\paragraph{At ``multiply the averages''.}
Let $N(t)$ be the total molar flow and $c(t)$ the mole fraction of WF$_6$ at the same point of the exhaust. Write $\langle f\rangle=T^{-1}\int_0^T f\,dt$ over one window $T$. Insert $N=\langle N\rangle+\delta N$ and $c=\langle c\rangle+\delta c$. The terms linear in a deviation average to zero, so
\begin{equation}
\langle Nc\rangle=\langle N\rangle\langle c\rangle+\mathrm{Cov}(N,c),\qquad \mathrm{Cov}(N,c)=\langle\delta N\,\delta c\rangle .
\end{equation}
The product of averages thus differs from the mean molar emission rate by $-\mathrm{Cov}$. For $m$ equally weighted samples the covariance here has divisor $m$, not $m-1$.

\paragraph{At ``pulsed exhaust'': a model.}
A constant inert carrier flow $N_0$ enters a well-mixed exhaust volume. During a time $t_{\rm on}$ of each period $T$, unreacted WF$_6$ enters as well, at rate $P$. No other gas enters and nothing reacts there. The gas is ideal at fixed pressure and temperature, so the holdup $n$ (in moles) is constant and outflow equals inflow. Both $N$ and $c$ are taken at the outlet, in the periodic state.

Five quantities ($N_0,P,t_{\rm on},T,n$) carry two dimensions, amount and time. Three groups remain:
\begin{equation}
r=\frac{P}{N_0},\qquad d=\frac{t_{\rm on}}{T},\qquad \theta=\frac{N_0T}{n}.
\end{equation}
The relative error is $\varepsilon=\mathrm{Cov}/\langle Nc\rangle$; positive $\varepsilon$ means that the product understates the emission.

\paragraph{At ``the covariance follows''.}
The balance is $n\,\dot c=P-(N_0+P)c$ during the pulse and $n\,\dot c=-N_0c$ after it. Over a period the holdup of WF$_6$ returns to its value, so $\langle Nc\rangle=dP$. Let $\Delta$ be the rise of $c$ during the pulse, equal to its fall afterwards. Integrating each balance for $\int c\,dt$ and adding gives
\begin{equation}
\langle c\rangle=\frac{dr}{1+r}+\frac{r}{1+r}\,\frac{\Delta}{\theta}.
\end{equation}
With $a=(1+r)d\theta$ and $b=(1-d)\theta$, the exponential solutions joined periodically give
\begin{equation}
\Delta=\frac{r}{1+r}\,G,\qquad G=\frac{(1-e^{-a})(1-e^{-b})}{1-e^{-a-b}} .
\end{equation}
Since $\langle N\rangle=N_0(1+dr)$,
\begin{equation}
\varepsilon=\frac{(1-d)r}{1+r}\,S,\qquad S=1-\Bigl(\frac1a+\frac1b\Bigr)G .
\end{equation}
Set $L(x)=\tfrac12\coth\tfrac x2-\tfrac1x$. Because $G=2/(\coth\frac a2+\coth\frac b2)$,
\begin{equation}
S=\frac{L(a)+L(b)}{\frac12\coth\frac a2+\frac12\coth\frac b2}.
\end{equation}
From $\tanh y<y$ for $y>0$ follows $L>0$, hence $0<S<1$: in this model the product understates the emission.

\paragraph{At ``small'' and ``large''.}
Each limit below holds the other two groups fixed. For small $x$, $L(x)=x/12+O(x^3)$.

\emph{Mixing.} The first departures from the limits $S=0$ and $S=1$ are
\begin{equation}
S\simeq\frac{ab}{12}\ (\theta\to0),\qquad S\simeq1-\frac1a-\frac1b\ (\theta\to\infty).
\end{equation}
\emph{Pulse strength.} Put $E=1-e^{-b}$ and $S_\infty=1-E/b$. Then
\begin{equation}
\begin{aligned}
\varepsilon&\simeq(1-d)\,r\,S\big|_{a=d\theta} &&(r\to0),\\
\varepsilon&\simeq(1-d)\Bigl[S_\infty-\frac1r\Bigl(S_\infty+\frac{E}{d\theta}\Bigr)\Bigr] &&(r\to\infty).
\end{aligned}
\end{equation}
\emph{Duty.} When $a\to0$, $S\simeq aL(b)$; when $b\to0$, $S\simeq bL(a)$. Therefore
\begin{equation}
\begin{aligned}
\varepsilon&\simeq r\,d\,\theta L(\theta) &&(d\to0),\\
\varepsilon&\simeq\frac{r(1-d)^2}{1+r}\,\theta L\bigl((1+r)\theta\bigr) &&(d\to1).
\end{aligned}
\end{equation}
The order of limits matters: $\theta\to\infty$ first, then $d\to0$, leaves $\varepsilon=r/(1+r)$, while $d\to0$ at fixed $\theta$ gives zero.

\paragraph{At ``crossover''.}
A crossover is where the leading small and large forms meet.
\begin{itemize}
\item In $r$, with $\theta\to\infty$: $(1-d)r$ meets $1-d$ at $r=1$.
\item In $\theta$: $ab/12$ meets 1 at $\theta_\times=\sqrt{12/[(1+r)d(1-d)]}$.
\item In $d$, for short pulses with $b\to\infty$: $S=1-(1-e^{-a})/a$, so $a/2$ meets 1 at $a=2$, or $t_{\rm on}=2n/(N_0+P)$. For short gaps with $a\to\infty$, the same step gives $b=2$, or $T-t_{\rm on}=2n/N_0$.
\end{itemize}

\paragraph{At ``for example'': WF$_6$ pulses in atomic layer deposition.}
The assumed model recipe has $T=$ 10 s, $t_{\rm on}=$ 1 s, $N_0=$ 0.001 mol/s and $P=$ 0.0005 mol/s. The mixing volume $V$ is at an assumed 100000 Pa and 300 K, with $n=pV/(R\,T_{\rm gas})$. Thus $r=$ 0.50 and $d=$ 0.10. In 86400 s of uninterrupted cycling the model emits 4.32 mol of WF$_6$. Three assumed volumes give:

\begin{center}
\begin{tabular}{ccccc}
$V$ (cm$^3$) & $\theta$ & $S$ & $\varepsilon$ (\%) & product of averages (mol)\\ \hline
1 & 249 & 0.969 & 29.1 & 3.06\\
10 & 24.9 & 0.696 & 20.9 & 3.42\\
100 & 2.49 & 0.0614 & 1.84 & 4.24
\end{tabular}
\end{center}

The mixing crossover lies at $\theta_\times=$ 9.43, or $V=$ 26.5 cm$^3$. Mixing leaves the emission unchanged and brings the product of averages closer to it.

$\theta$ is varied in the plot of $S$, with $r=$ 0.50 and $d=$ 0.10 held fixed. The full $S$ follows $ab/12$ at small $\theta$ and bends over towards 1 at large $\theta$. At $\theta_\times$, where these two leading forms meet, the full result is only $S=$ 0.38, so the crossover is gradual.

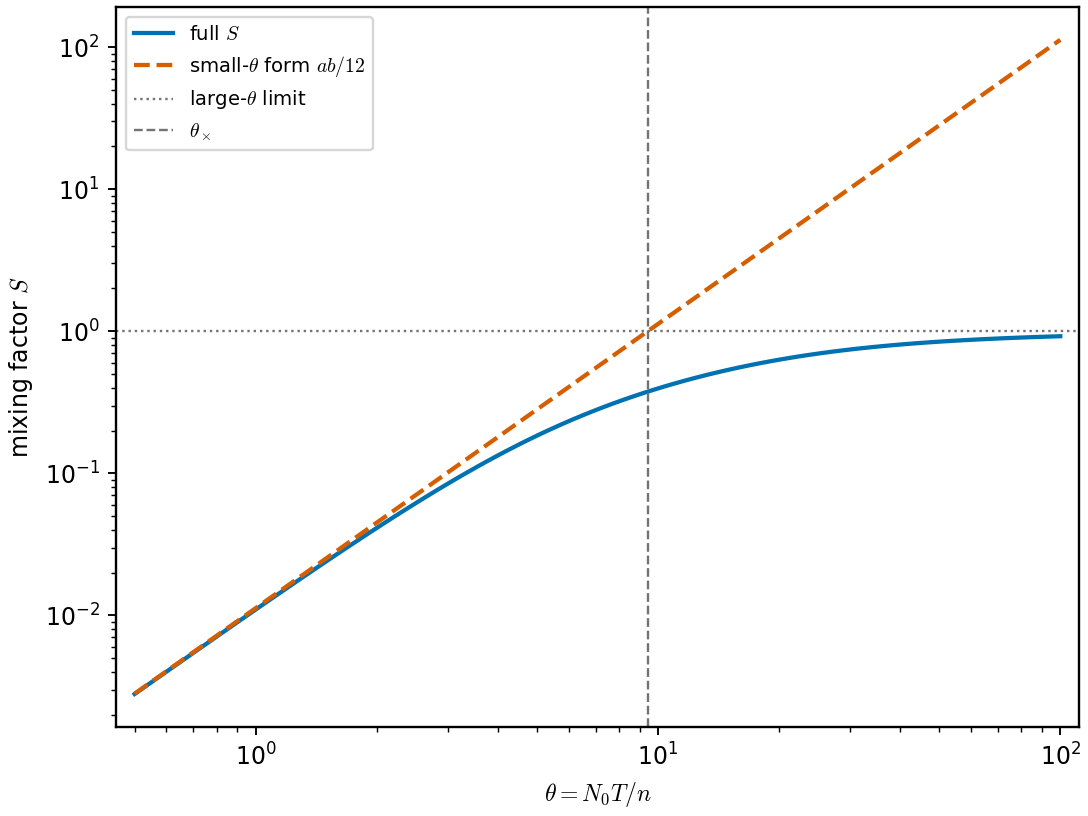

